## Problem 1. The speed of the plasma edge

The n-type drift layer of an IGBT has permittivity $\varepsilon$ and ionised donor density $N$. It extends from the p-body junction at $x=0$ to a buffer layer on the collector side at $x=L$. It is filled with a neutral plasma of hole density $p$ and electron density $n=p+N$. At $t=0$ the MOS channel closes and electrons stop entering at $x=0$, while an inductive load holds the current density at $J$. Find the width $W(t)$ of the depletion layer that opens at the junction.

**Solution.** I write $q$ for the elementary charge. Current and field point from the collector towards the junction, and I count $J$ and $E$ positive in that direction, along $-x$. Holes then move towards $x=0$ and electrons towards $x=L$. I keep five premises throughout:

1. The structure is one-dimensional, and $J$ is constant for $t\ge 0$.
2. There is no recombination and no generation, by impact ionisation or otherwise.
3. The plasma is uniform and conducts by drift, with constant mobilities $\mu_n$ and $\mu_p$. The collector side accepts the arriving electrons and supplies holes at the rate that keeps $p$ constant.
4. Diffusion is left out. The plasma ends at a sharp plane $x=W(t)$ that carries no sheet charge, and $W(0)=0$.
5. The depletion layer $0<x<W$ contains no electrons, and holes cross it at their saturation velocity $v_s$.

The field in the plasma is constant in space and time:

$$E_0=\frac{J}{q(\mu_n n+\mu_p p)} .$$

I count the electrons, since they cross just one boundary of the drift layer. Their number per unit area is $n(L-W)$, and they leave at $x=L$ with the flux $n\mu_nE_0$. Hence

$$\frac{d}{dt}\left[n(L-W)\right]=-n\mu_nE_0 ,$$

and the edge moves with the electron drift velocity, $u\equiv dW/dt=\mu_nE_0$. With the mobility ratio $b=\mu_n/\mu_p$ this gives

$$W=ut,\qquad u=\frac{J}{qp_*},\qquad p_*=N+\left(1+\frac1b\right)p . \tag{1}$$

To read the effective density $p_*$, I split the current as $J=qpu+qNu+qpu/b$. The first term removes the stored plasma. The second removes the electrons that neutralised the donors. The third equals $qp\mu_pE_0$, the hole current that the collector keeps supplying, and it removes no stored charge.

## Problem 2. The charge in the depletion layer

Find the hole density $p_d$ in the depletion layer and the net space charge density $qN_{\rm eff}$.

**Solution.** I balance the hole flux in the frame of the moving edge. Holes arrive from the plasma with relative speed $\mu_pE_0+u$ and leave into the depletion layer with relative speed $v_s+u$. None accumulate at the edge, so

$$p_d(v_s+u)=p(\mu_pE_0+u)=\left(1+\frac1b\right)pu=\frac Jq-Nu ,$$

where the last step uses (1). The density just behind the edge is therefore positive and independent of time:

$$p_d=\frac{J/q-Nu}{v_s+u}. \tag{2}$$

Inside the layer the continuity equation reads $\partial_tp_d-v_s\,\partial_xp_d=0$, so each value of $p_d$ travels unchanged from the edge to the junction. Every hole in the layer has come from the edge, and (2) thus holds throughout $0<x<W$. Adding the donors, I find

$$N_{\rm eff}=N+p_d=\frac{N+J/(qv_s)}{1+u/v_s}. \tag{3}$$

The doping term and the current term add because holes and ionised donors carry the same sign of charge. Reversing all charge signs maps the problem onto a p-type layer crossed by electrons. Equations (1) to (3) hold there too, with $N$ the acceptor density, $p$ the electron density of the plasma, $v_s$ the electron saturation velocity and $b=\mu_p/\mu_n$.

## Problem 3. The voltage

Find the field and the rise $V(t)$ of the voltage across the drift layer above its value at $t=0$. Check that the total current density in the depletion layer is $J$.

**Solution.** With my sign convention Gauss's law is $\partial_xE=-qN_{\rm eff}/\varepsilon$. The edge carries no sheet charge, so $E(W)=E_0$ and

$$E(x,t)=E_0+\frac{qN_{\rm eff}}{\varepsilon}(W-x),\qquad 0\le x\le W .$$

I integrate over the depletion layer and the remaining plasma:

$$\int_0^LE\,dx=E_0L+\frac{qN_{\rm eff}W^2}{2\varepsilon}.$$

The term $E_0L$ is the constant initial voltage, and the second term is the rise. Inserting $W=Jt/(qp_*)$, I obtain

$$\boxed{V(t)=\frac{N_{\rm eff}J^2t^2}{2\varepsilon q\,p_*^2}} \tag{4}$$

under premises 1 to 5, for as long as $W\le L$. The voltage is quadratic in time because the width grows linearly while the space charge density stays fixed.

For the check I add the hole current and the displacement current in the layer:

$$qp_dv_s+\varepsilon\,\partial_tE=qp_dv_s+q(N+p_d)u=qp_d(v_s+u)+qNu=J .$$

The last equality is (2). The displacement current takes the share $qN_{\rm eff}u$ of $J$. Omitting it would give $p_d=J/(qv_s)$, so it is the origin of the denominator in (3).

## Problem 4. The reduced formula

Suppose instead that the whole current extracts stored holes, $J=qp\,dW/dt$, and that holes carry the whole current across the layer, $p_d=J/(qv_s)$. Find the resulting voltage $V_1(t)$ and the conditions under which (4) reduces to it.

**Solution.** The same integration of Gauss's law now gives

$$V_1(t)=\left(N+\frac{J}{qv_s}\right)\frac{J^2t^2}{2\varepsilon q\,p^2}. \tag{5}$$

I divide by (4) and use (1) and (3):

$$\frac{V_1}{V}=\left(1+\frac1b+\frac Np\right)^2\left(1+\frac{u}{v_s}\right). \tag{6}$$

This ratio is independent of time and exceeds 1. It tends to 1 when $1/b$, $N/p$ and $u/v_s$ all tend to zero. Since $u/v_s<J/(qv_sp)$, sufficient conditions for (5) are

$$\mu_n\gg\mu_p,\qquad p\gg N,\qquad p\gg\frac{J}{qv_s}.$$

They place no restriction on the size of $J/(qv_s)$ relative to $N$, so I keep both terms in the bracket of (5). A dense plasma alone does not suffice: for $p\to\infty$ at fixed $b$, the ratio $V/V_1$ tends to $[b/(1+b)]^2$, the square of the electron share of the plasma current.

## Problem 5. Punch-through, slope and energy

Find the time and the voltage rise at which the plasma is used up. For a rise that is clamped earlier, at $V_c$, find the rise time, the final slope and the energy per unit area supplied through $V$. How do the results depend on $J$ at fixed $p$?

**Solution.** Punch-through is the condition $W=L$. From (1) and (4),

$$t_{\rm PT}=\frac{qp_*L}{J},\qquad V_{\rm PT}=\frac{qN_{\rm eff}L^2}{2\varepsilon},\qquad V(t)=V_{\rm PT}\left(\frac{t}{t_{\rm PT}}\right)^2 . \tag{7}$$

No plasma remains after $t_{\rm PT}$, so (4) applies for $0\le t\le t_{\rm PT}$. A clamp level $V_c\le V_{\rm PT}$ is reached at the width and time

$$W_c=\sqrt{\frac{2\varepsilon V_c}{qN_{\rm eff}}},\qquad t_c=\frac{qp_*W_c}{J}. \tag{8}$$

The slope $dV/dt$ is twice $V/t$. It grows linearly with time and has its largest value, twice $V_c/t_c$, at the end of the rise. The energy per unit area is

$$w=\int_0^{t_c}JV\,dt=\frac13JV_ct_c=\frac13\,qp_*W_cV_c . \tag{9}$$

For the dependence on current I differentiate (3), remembering that $u$ is proportional to $J$:

$$\frac{dN_{\rm eff}}{dJ}=\frac{v_s\,(1-N/p_*)}{q\,(v_s+u)^2}>0 .$$

The sign follows from $p_*>N$. Thus $V_{\rm PT}$ increases with $J$ from its zero-current limit $V_0=qNL^2/(2\varepsilon)$, while $t_{\rm PT}$ falls as $1/J$. At fixed $p$ and $V_c$ the energy $w$ is proportional to $N_{\rm eff}^{-1/2}$ and decreases with $J$, because a narrower layer supports the same voltage and less plasma has to be removed.

## Problem 6. A 15 kV n-channel 4H-SiC IGBT

Model the device with the following assumed parameters:

| Parameter | Assumed value |
|---|---|
| Drift layer thickness $L$ | 150 µm |
| Donor density $N$ | 3 × 10¹⁴ cm⁻³ |
| Plasma hole density $p$ | 10¹⁶ cm⁻³ |
| Relative permittivity $\varepsilon/\varepsilon_0$ | 10 |
| Hole saturation velocity $v_s$ | 10⁷ cm/s |
| Mobility ratio $b$ | 8 |

It turns off $J$ = 50 A/cm², and the rise is clamped at $V_c$ = 6 kV. Find the transient and compare it with the reduced formula. Repeat for 25 and 100 A/cm² at the same $p$, and decide whether the parabola extends to the rated voltage.

**Solution.** All the numbers I obtain belong to this model. Equation (1) gives $p_*$ = 1.16 × 10¹⁶ cm⁻³ and an edge speed $u$ = 2.70 × 10⁴ cm/s. The current term in (3) is $J/(qv_s)$ = 3.12 × 10¹³ cm⁻³, and $N_{\rm eff}$ = 3.30 × 10¹⁴ cm⁻³.

From (7) I find $t_{\rm PT}$ = 555 ns and $V_{\rm PT}$ = 6.72 kV. The zero-current limit is $V_0$ = 6.11 kV, so the holes crossing the depletion layer raise the punch-through voltage by 10.1 %.

The clamp level lies below $V_{\rm PT}$, and (8) applies. The rise takes $t_c$ = 524 ns and ends at $W_c$ = 142 µm, leaving 8.3 µm of plasma. The final slope is 22.9 V/ns, and (9) gives $w$ = 52.4 mJ/cm².

The three corrections in (6) are $1/b$ = 0.125, $N/p$ = 0.030 and $u/v_s$ = 0.0027, of which the mobility term is the largest. The reduced formula (5) exceeds (4) by the factor 1.34 at a given time, and it would put the rise time at 453 ns.

How far does the reduced formula run ahead of the full transient? I plot (4) and (5) for $J$ = 50 A/cm² and the tabulated parameters, each cut off at the clamp level $V_c$ = 6 kV. Both rises are parabolas, but the reduced one is steeper and reaches the clamp 71 ns before $t_c$.

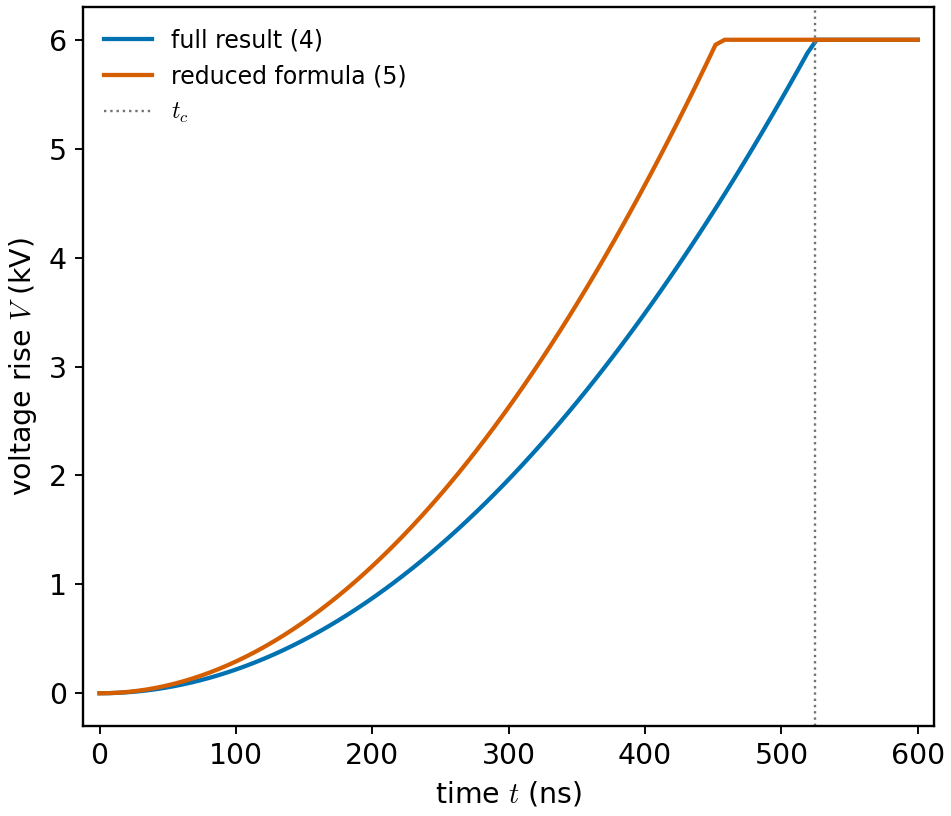

For the three currents I get:

| $J$ (A/cm²) | $N_{\rm eff}$ (cm⁻³) | $t_{\rm PT}$ (ns) | $V_{\rm PT}$ (kV) | $t_c$ (ns) | $w$ (mJ/cm²) |
|---|---|---|---|---|---|
| 25 | 3.15 × 10¹⁴ | 1110 | 6.42 | 1074 | 53.7 |
| 50 | 3.30 × 10¹⁴ | 555 | 6.72 | 524 | 52.4 |
| 100 | 3.60 × 10¹⁴ | 278 | 7.34 | 251 | 50.2 |

In each row $V_{\rm PT}$ lies above the clamp level and below the rated voltage. The parabola (4) therefore describes the whole rise to 6 kV at all three currents, but it does not extend to 15 kV. Without the clamp, at 50 A/cm², it ends at punch-through after 555 ns, at 44.8 % of the rated voltage.